COLLECTION PROBABILITY OF AN INJECTED ELECTRON BETWEEN TWO JUNCTIONS: LIMITS AND SCALING

1. Result

An electron is released at distance x from the aggressor-side sink (position 0). The victim junction lies at distance d from the sink, with 0 < x < d. The probability that the victim collects the electron is

P = sinh(x/L) / sinh(d/L), L = √(Dτ),

where D is the electron diffusion coefficient and τ the recombination lifetime.

Premises: motion is one-dimensional diffusion along an effective path; D and τ are constant; there is no drift field; both junctions absorb every electron that reaches them; the side walls of the path remove none.

Regimes, each with its leading correction:

(a) d ≪ L: P ≈ (x/d) [1 − (d² − x²)/(6L²)]
(b) x ≪ L ≪ d: P ≈ (2x/L) exp(−d/L) [1 + x²/(6L²) + exp(−2d/L)]
(c) L ≪ x: P ≈ exp(−(d − x)/L) [1 − exp(−2x/L) + exp(−2d/L)]

The boundaries lie at d = z*L and x = z*L, with z* = 1.01, in the sense defined in section 5.

2. Dimensional analysis

P can depend on x, d, D and τ. Time enters through D and τ alone, and P is dimensionless, so these two can appear only as the product Dτ = L². Three lengths remain, and they form two independent ratios:

P = F(x/d, d/L).

Multiplying x, d and L by one common factor leaves P unchanged. If x and d are halved at fixed D, the same P therefore requires a lifetime four times shorter.

The local power-law exponents follow from the logarithmic derivatives of P. With g(z) = z coth z,

∂ln P/∂ln x = g(x/L)
∂ln P/∂ln d = −g(d/L)
∂ln P/∂ln L = g(d/L) − g(x/L).

Their sum is zero, as the common scaling demands. The derivative g′(z) = [sinh(2z) − 2z]/(2 sinh²z) is positive for z > 0. Hence P rises with x, falls with d and rises with L. Since g tends to 1 for small z and approaches z for large z, the exponent in d is close to −1 for d ≪ L and close to −d/L for d ≫ L.

3. Proof of the formula

Let the electron take steps ±h with equal probability, each lasting Δt, where h² = 2DΔt. Let it survive each step with probability 1/(1 + Δt/τ). Conditioning on the first step gives

(1 + Δt/τ) P(x) = ½ [P(x + h) + P(x − h)].

Since Δt/τ = h²/(2L²), the limit h → 0 gives

P″ = P/L², P(0) = 0, P(d) = 1.

The general solution is A sinh(x/L) + B cosh(x/L). The condition at 0 gives B = 0, and the condition at d gives A = 1/sinh(d/L).

4. Proof of the regimes

Large L. Use sinh z = z(1 + z²/6 + …) in numerator and denominator. The quotient is (x/d)[1 + x²/(6L²) − d²/(6L²) + …], which is (a). Its limit for L → ∞ is x/d.

Small L. Factoring out the growing exponentials gives the identity

P = exp(−(d − x)/L) [1 − exp(−2x/L)] / [1 − exp(−2d/L)].

Expanding the denominator gives (c). At fixed x < d the term exp(−2x/L) is the leading correction as L → 0.

Small x. At any fixed d/L,

P ≈ x/[L sinh(d/L)] · [1 + x²/(6L²)].

For d ≫ L, 1/sinh(d/L) ≈ 2 exp(−d/L)[1 + exp(−2d/L)], and (b) follows.

Large x, close to the victim. With y = d − x, the addition theorem gives P = cosh(y/L) − coth(d/L) sinh(y/L). For y ≪ L and y ≪ d,

P ≈ 1 − (y/L) coth(d/L) + y²/(2L²).

Large d. At fixed x and d ≫ L,

P ≈ 2 sinh(x/L) exp(−d/L) [1 + exp(−2d/L)].

Small d, approaching its lower bound x. With ε = (d − x)/L and ε coth(x/L) ≪ 1,

P ≈ 1 − ε coth(x/L) + ε² [coth²(x/L) − ½].

5. Crossovers

In x and d. Both enter through sinh z, which is replaced by z on the small side and by exp(z)/2 on the large side. Define the crossover z* as the point where the two replacements have equal absolute error:

sinh z − z = exp(z)/2 − sinh z, or exp(z)/2 − exp(−z) = z.

The difference between left and right side is −½ at z = 0. Its derivative, exp(z)/2 + exp(−z) − 1, is at least √2 − 1, so there is one positive root, z* = 1.01. There each replacement misses sinh z by a fraction 1/[exp(2z*) − 1] = 0.152.

In L. At fixed x and d, define L½ as the diffusion length at which P is half its limit x/d. The ratio P/(x/d) rises strictly from 0 to 1 as L grows, so L½ is unique. Three cases are:

x → 0: (d/L½)/sinh(d/L½) = ½, so L½ = 0.459 d
x = d/2: P = 1/[2 cosh(d/(2L))], so L½ = d/(2 arcosh 2) = 0.380 d
x ≫ L½: from (c), L½ ≈ (d − x)/ln(2d/x)

6. A bound for the diffusive limit

For every L,

0 < 1 − P/(x/d) ≤ (d² − x²)/(6L²).

Proof. The left inequality follows from the strict rise of P/(x/d) to 1. For the right one, compare the power series of z cosh z − sinh z and (z²/3) sinh z. The coefficients of z^(2k+1) are 2k/(2k+1)! and (2k+1)/3 times that value. For k ≥ 1 the second is at least as large, and for k = 0 both vanish. Hence coth z − 1/z ≤ z/3. The left side is the derivative of ln(sinh z/z). Integration from x/L to d/L gives

P/(x/d) ≥ exp[−(d² − x²)/(6L²)] ≥ 1 − (d² − x²)/(6L²).

A relative tolerance δ is therefore met at every release point if L ≥ d/√(6δ).

7. Numbers for a path across a shallow isolation trench

The separation of 100 nm is taken as the effective path length d, and x is measured along this path. The model assumes D = 10 cm²/s and τ = 100 ns, which give L = 10000 nm. Shorter diffusion lengths of 200, 50 and 20 nm are assumed for comparison, as are release points x = 10, 50 and 90 nm.

Collection probability P:

L (nm) | x = 10 nm | x = 50 nm | x = 90 nm
10000 | 0.100 | 0.500 | 0.900
200 | 0.0960 | 0.485 | 0.893
50 | 0.0555 | 0.324 | 0.811
20 | 0.00702 | 0.0815 | 0.606
L½ (nm) | 45.6 | 38.0 | 12.5

The last row gives the half-limit diffusion length for each release point. It decreases from the first column to the third: among these points, release nearer the victim keeps half the diffusive limit down to a shorter diffusion length.

The collection probability P is plotted against the release point x for d = 100 nm and the four diffusion lengths of the table. At L = 10000 nm the curve is indistinguishable by eye from the straight line x/d, and shorter diffusion lengths make it sag below that line. At L = 20 nm, P stays small over the half of the path next to the sink and rises steeply towards the victim.

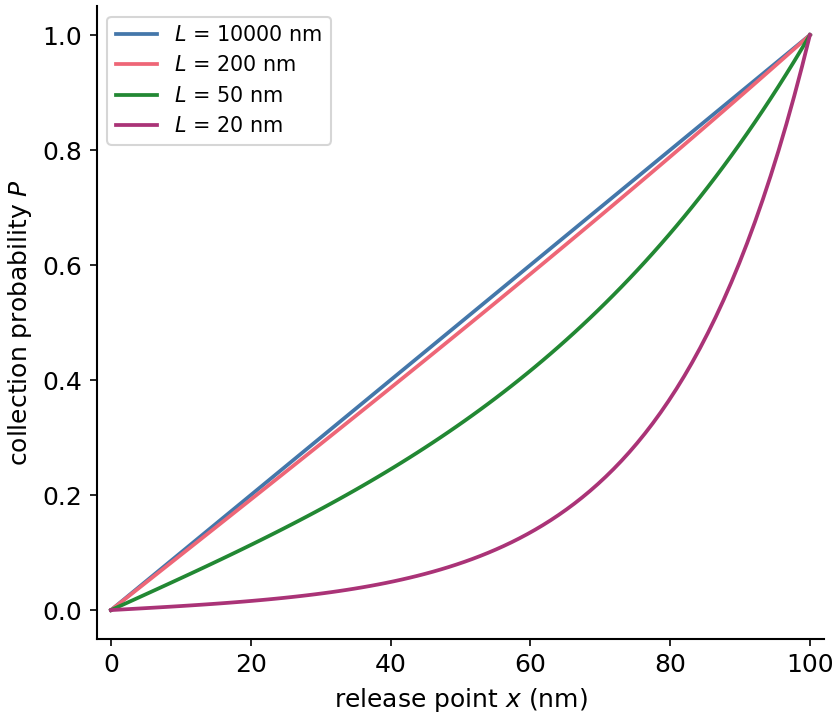

The boundary d = z*L of regime (a) lies at L = 98.8 nm. For x = 10 nm, the boundary between (b) and (c) lies at L = 9.88 nm.

For a chosen tolerance δ = 0.01, the bound requires L ≥ 408 nm. The value of L obtained from the assumed D and τ exceeds this length. At x = 50 nm its relative deficit from x/d is 1.25 × 10⁻⁵, so in this model the release position sets the collection probability to within the tolerance, and P may be replaced by x/d.